# Normalised transconductance of a MOSFET with velocity saturation

**Aim.** Express the source transconductance of a saturated n-channel MOSFET through the inversion coefficient $IC$ and one velocity-saturation parameter $\lambda_c$. Then find its plateau and the current at which $G_m f_T/I_D$ is largest.

## 1. Premises and conventions

Voltages refer to the bulk. The coordinate $x$ runs from the source end ($x=0$) to the drain end ($x=L$) of the channel. The drain current $I_D$ is positive when electrons flow towards the drain. $Q(x)>0$ is the magnitude of the inversion charge per unit area, and $U_T=k_BT/q_e$.

1. **Transport.** The channel is gradual and uniform over its width $W$. Electrons drift and diffuse with a constant mobility $\mu$, and the Einstein relation holds.
2. **Charge linearisation.** With surface potential $\psi_s$, pinch-off potential $\psi_P$ and oxide capacitance per area $C_{ox}$,
$$Q=nC_{ox}(\psi_P-\psi_s),\qquad \frac{d\psi_P}{dV_G}=\frac1n,$$
where the slope factor $n$ is constant.
3. **Boltzmann statistics.** $Q=Q_0\exp[(\psi_s-V)/U_T]$, with constant $Q_0$ and electron quasi-Fermi potential $V(x)$. At the source end $V=V_S$, so series resistance is left out.
4. **Velocity limit.** The mean electron velocity is $u=I_D/(WQ)$. The constant-mobility law holds while $u<v_{sat}$. In saturation $u$ reaches $v_{sat}$ at $x=L$.
5. **Fixed length.** Drain voltage beyond the onset of saturation drops outside $0\le x\le L$ and changes neither $L$ nor the current.

Normalised quantities:
$$q=\frac{Q}{2nC_{ox}U_T},\quad v=\frac{V}{U_T},\quad I_{spec}=2n\mu C_{ox}U_T^2\frac WL,\quad IC=\frac{I_D}{I_{spec}},\quad \lambda_c=\frac{2\mu U_T}{v_{sat}L}.$$
Subscripts $s$ and $d$ on $q$ mark $x=0$ and $x=L$.

## 2. Charge and voltage

Premise 2 gives $\psi_s=\psi_P-2U_Tq$. Take the logarithm of premise 3 and insert this:
$$\ln q=\ln\frac{Q_0}{2nC_{ox}U_T}+\frac{\psi_P}{U_T}-2q-v.$$
Collect the terms that do not depend on position in
$$v_p=\frac{\psi_P}{U_T}+\ln\frac{Q_0}{2nC_{ox}U_T}.$$
Then
$$2q+\ln q=v_p-v. \tag{1}$$
The logarithm in $v_p$ is constant, so
$$\frac{dv_p}{dV_G}=\frac{1}{nU_T}. \tag{2}$$

## 3. Current in terms of the end charges

Electrons drift towards higher potential and diffuse towards lower density. Hence
$$I_D=\mu W\left(Q\frac{d\psi_s}{dx}-U_T\frac{dQ}{dx}\right).$$
Insert $d\psi_s/dx=-2U_T\,dq/dx$ and $Q=2nC_{ox}U_Tq$:
$$I_D=-2n\mu C_{ox}U_T^2W\,(2q+1)\frac{dq}{dx}.$$
$I_D$ does not depend on $x$. Integrate from $0$ to $L$ and divide by $I_{spec}L$:
$$IC=\int_{q_d}^{q_s}(2q+1)\,dq=q_s^2+q_s-q_d^2-q_d. \tag{3}$$
Multiply by 4 and complete both squares:
$$(2q_s+1)^2=(2q_d+1)^2+4\,IC. \tag{4}$$

## 4. The condition at the drain end

Premise 4 gives $I_D=WQ(L)v_{sat}=2nC_{ox}U_TWv_{sat}\,q_d$. Divide by $I_{spec}$:
$$IC=\frac{v_{sat}L}{\mu U_T}\,q_d=\frac{2q_d}{\lambda_c}
\quad\Longrightarrow\quad q_d=\frac{\lambda_c IC}{2}. \tag{5}$$

*Consistency.* For $I_D>0$ the current equation gives $dq/dx<0$. So $u=I_D/(WQ)$ rises along the channel and first reaches $v_{sat}$ at $x=L$. The constant-mobility law was therefore used where premise 4 permits it.

*Onset of saturation.* Apply (1) at both ends and subtract:
$$V_{Dsat}-V_S=U_T\left[2(q_s-q_d)+\ln\frac{q_s}{q_d}\right]. \tag{6}$$
The results below require $V_D\ge V_{Dsat}$.

Insert (5) into (4) and call the root $S$:
$$S\equiv 2q_s+1=\sqrt{(\lambda_cIC+1)^2+4\,IC}. \tag{7}$$

## 5. The transconductance

Define $G_{ms}=-\partial I_D/\partial V_S$ at fixed $V_G$, with the unit $G_{spec}=I_{spec}/U_T$. The normalised source transconductance is $g_{ms}=G_{ms}/G_{spec}=-\partial IC/\partial v_s$, where $v_s=V_S/U_T$.

**Charge against voltage.** Differentiate (1) at the source with $v_p$ fixed:
$$\left(2+\frac1{q_s}\right)dq_s=-dv_s
\quad\Longrightarrow\quad -\frac{dq_s}{dv_s}=\frac{q_s}{2q_s+1}=\frac{q_s}{S}.$$

**Current against charge.** Differentiate the square of (7), using $dS=2\,dq_s$:
$$4S\,dq_s=\left[2\lambda_c(\lambda_cIC+1)+4\right]dIC
\quad\Longrightarrow\quad \frac{dIC}{dq_s}=\frac{2S}{D},$$
$$D\equiv 2+\lambda_c(\lambda_cIC+1).$$

**Product.** The factor $S$ cancels, and $2q_s=S-1$:
$$\boxed{\,g_{ms}=\frac{S-1}{D}=\frac{\sqrt{(\lambda_cIC+1)^2+4\,IC}-1}{2+\lambda_c(\lambda_cIC+1)}\,} \tag{8}$$

**Gate transconductance.** By (1), (3) and (5), $IC$ depends on the voltages through $v_p-v_s$ alone. Thus $\partial IC/\partial v_p=g_{ms}$, and (2) gives
$$G_m=\frac{\partial I_D}{\partial V_G}=\frac{G_{spec}}{n}\,g_{ms}. \tag{9}$$

## 6. Limits and monotonic rise

Two abbreviations shorten the algebra:
$$a=2+\lambda_c,\qquad \delta=\lambda_c^2IC,\qquad\text{so that } D=a+\delta.$$
Expanding (7) gives
$$S^2-1=IC\,(2a+\delta). \tag{10}$$
Multiply (10) by $\lambda_c^2$ and compare with $D^2=a^2+\delta(2a+\delta)$. Since $a^2-\lambda_c^2=4(1+\lambda_c)$,
$$D^2=\lambda_c^2S^2+4(1+\lambda_c). \tag{11}$$

**Weak inversion.** For $IC\to0$ at fixed $\lambda_c$, (10) gives $S-1\to a\,IC$ to first order, while $D\to a$. Hence $g_{ms}/IC\to1$, whatever the value of $\lambda_c$.

**No velocity saturation.** For $\lambda_c\to0$ at fixed $IC$,
$$g_{ms}\to\frac{\sqrt{1+4\,IC}-1}{2}.$$
This grows as $\sqrt{IC}$ for large $IC$.

**Plateau.** For $IC\to\infty$ at fixed $\lambda_c>0$, $S/IC\to\lambda_c$ and $D/IC\to\lambda_c^2$. Therefore
$$g_{ms}\to\frac1{\lambda_c}. \tag{12}$$
The plateau is approached from below. By (11), $D>\lambda_cS$, so $g_{ms}<(S-1)/(\lambda_cS)<1/\lambda_c$. Differentiating $g_{ms}=(S-1)/D$ with (11) inserted gives
$$\frac{dg_{ms}}{dS}=\frac{D^2-\lambda_c^2S(S-1)}{D^3}=\frac{\lambda_c^2S+4(1+\lambda_c)}{D^3}>0.$$
$S$ rises with $IC$, hence so does $g_{ms}$.

How does velocity saturation limit the transconductance as the inversion coefficient grows? The plot shows $g_{ms}$ from (8) against $IC$ at fixed $\lambda_c=$ 0.100 and 0.500, together with the limit $\lambda_c\to0$. The three curves nearly coincide in weak inversion; at large $IC$ the limiting curve keeps rising, while the other two level off towards their plateaus $1/\lambda_c$.

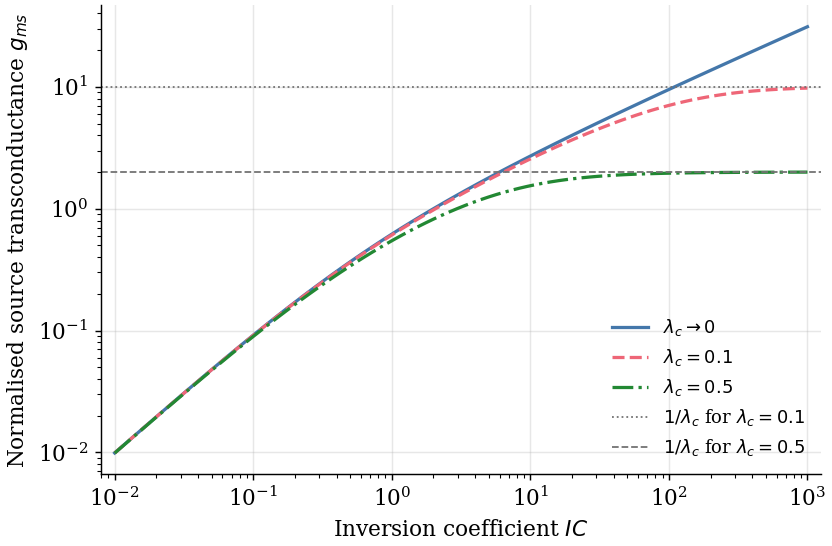

**Rate of approach.** Expanding the root of (10) for large $IC$ gives $S=\lambda_cIC+a/\lambda_c+O(1/IC)$. Then $\lambda_c(S-1)=D-\lambda_c+O(1/IC)$, and division by $D$ yields
$$\lambda_c g_{ms}=1-\frac{1}{\lambda_cIC}+O(IC^{-2}). \tag{13}$$

**Plateau in physical units.** Combine (9) and (12) and insert $G_{spec}$ and $\lambda_c$:
$$G_m\to\frac{G_{spec}}{n\lambda_c}
=2\mu C_{ox}U_T\frac WL\cdot\frac{v_{sat}L}{2\mu U_T}=WC_{ox}v_{sat}. \tag{14}$$
Mobility, length and slope factor have cancelled.

## 7. Where $G_mf_T/I_D$ peaks

**Further premise.** The transit frequency is $f_T=G_m/(2\pi C_G)$ with a gate capacitance $C_G$ that does not depend on bias. By (9),
$$\frac{G_mf_T}{I_D}=\frac{G_m^2}{2\pi C_GI_D}
=\frac{I_{spec}}{2\pi C_G\,n^2U_T^2}\;\Phi,\qquad \Phi=\frac{g_{ms}^2}{IC}. \tag{15}$$
The prefactor is constant, so the peak is that of $\Phi$.

**Logarithmic slope.** From (10), $dS/dIC=D/S$; also $dD/dIC=\lambda_c^2$. Thus
$$\frac{d\ln\Phi}{d\ln IC}=\frac{2\,IC\,D}{S(S-1)}-\frac{2\delta}{D}-1.$$
By (10), $IC/(S-1)=(S+1)/(2a+\delta)$. The last two terms combine to $-(a+3\delta)/D$. On a common denominator the numerator is
$$2D^2(S+1)-(a+3\delta)(2a+\delta)S .$$
Now $(a+3\delta)(2a+\delta)-2(a+\delta)^2=\delta(3a+\delta)$, so
$$\frac{d\ln\Phi}{d\ln IC}=\frac{2(a+\delta)^2-\delta(3a+\delta)S}{S\,D\,(2a+\delta)}. \tag{16}$$

**Peak condition.** The slope vanishes when
$$S=\Gamma(\delta),\qquad \Gamma(\delta)=\frac{2(a+\delta)^2}{\delta(3a+\delta)}=2+\frac{2a(a-\delta)}{\delta(3a+\delta)}. \tag{17}$$
It is positive for $S<\Gamma$ and negative for $S>\Gamma$.

**One peak.** On $0<\delta<a$, $\Gamma$ falls from infinity to 2, because the numerator of its last term falls and the denominator rises. Meanwhile $S$ rises from 1. At $\delta=a$, (10) gives $S^2=1+3a^2/\lambda_c^2>4$, since $a>\lambda_c$. So $S$ crosses $\Gamma$ once in this interval. For $\delta\ge a$, $\Gamma\le2<S$, and no further crossing occurs. Hence $\Phi$ has a single maximum, and it lies below $IC=(2+\lambda_c)/\lambda_c^2$.

**Small $\lambda_c$.** Write $IC=c\,\lambda_c^{-4/3}$, so $\delta=c\,\lambda_c^{2/3}$. At fixed $c$, (10) and (17) give, for $\lambda_c\to0$,
$$\lambda_c^{2/3}S\to2\sqrt c,\qquad \lambda_c^{2/3}\,\Gamma\to\frac{2\cdot2^2}{c\cdot 3\cdot2}=\frac{4}{3c}.$$
The two limits are equal at $c_0^{3/2}=2/3$. For any fixed $c_1<c_0<c_2$ and small enough $\lambda_c$, $S<\Gamma$ at $c_1$ and $S>\Gamma$ at $c_2$. The single crossing then lies between them, so
$$\boxed{\,IC_{peak}\to\left(\frac23\right)^{2/3}\lambda_c^{-4/3}\qquad(\lambda_c\to0)\,} \tag{18}$$
The prefactor is 0.763. At finite $\lambda_c$ the peak follows from (17).

**Consequence for scaling.** Keep $\mu$, $v_{sat}$, $C_{ox}$, $n$, $T$ and $W$ fixed. Then $\lambda_c\propto1/L$ and $I_{spec}\propto1/L$. In the limit (18), $IC_{peak}\propto L^{4/3}$, and the drain current at the peak varies as $L^{1/3}$.

## 8. Illustration: a 40 nm bulk silicon nMOS model

**Inputs.** The channel length is 40 nm, the temperature 300 K and $\lambda_c=$ 0.5. The remaining parameters are assumed for a model device:

- saturation velocity 10⁷ cm/s;
- slope factor 1.3;
- width 1000 nm;
- gate insulator of relative permittivity 4 and thickness 2 nm;
- gate capacitance $C_G$ equal to 1.5 times $WLC_{ox}$.

**Units of the model.** $U_T=$ 25.9 mV. The definition of $\lambda_c$ fixes the mobility:
$$\mu=\frac{\lambda_cv_{sat}L}{2U_T}.$$
This is 387 cm²/(V s). Then $I_{spec}=$ 0.0298 mA and $G_{spec}=$ 1.15 mA/V.

**Transconductance from (8).**

| $IC$ | $g_{ms}$ at the given $\lambda_c$ | $g_{ms}$ for $\lambda_c\to0$ | $\Phi$ at the given $\lambda_c$ |
|---|---|---|---|
| 0.1 | 0.0894 | 0.0916 | 0.0799 |
| 1 | 0.545 | 0.618 | 0.298 |
| 10 | 1.54 | 2.70 | 0.238 |
| 100 | 1.96 | 9.51 | 0.0382 |

The plateau (12) is $1/\lambda_c=$ 2.00. In physical units, (14) gives $WC_{ox}v_{sat}=$ 1.77 mA/V.

**Peak of $G_mf_T/I_D$.** Solving (17) numerically gives $IC_{peak}=$ 2.48. For comparison, $\lambda_c^{-4/3}=$ 2.52, while the limiting form (18) gives 1.92. At this $\lambda_c$ the peak thus lies within 3 percent of $\lambda_c^{-4/3}$. By (18) that closeness does not persist as $\lambda_c\to0$.

At the peak the model device has:

- drain current $I_D=$ 0.0738 mA;
- $g_{ms}=$ 0.918, which is 0.459 of the plateau;
- $G_m=$ 0.813 mA/V;
- onset of saturation, from (6), at $V_{Dsat}-V_S=$ 63.7 mV;
- transit frequency $f_T=$ 122 GHz;
- $G_mf_T/I_D=$ 1340 GHz/V.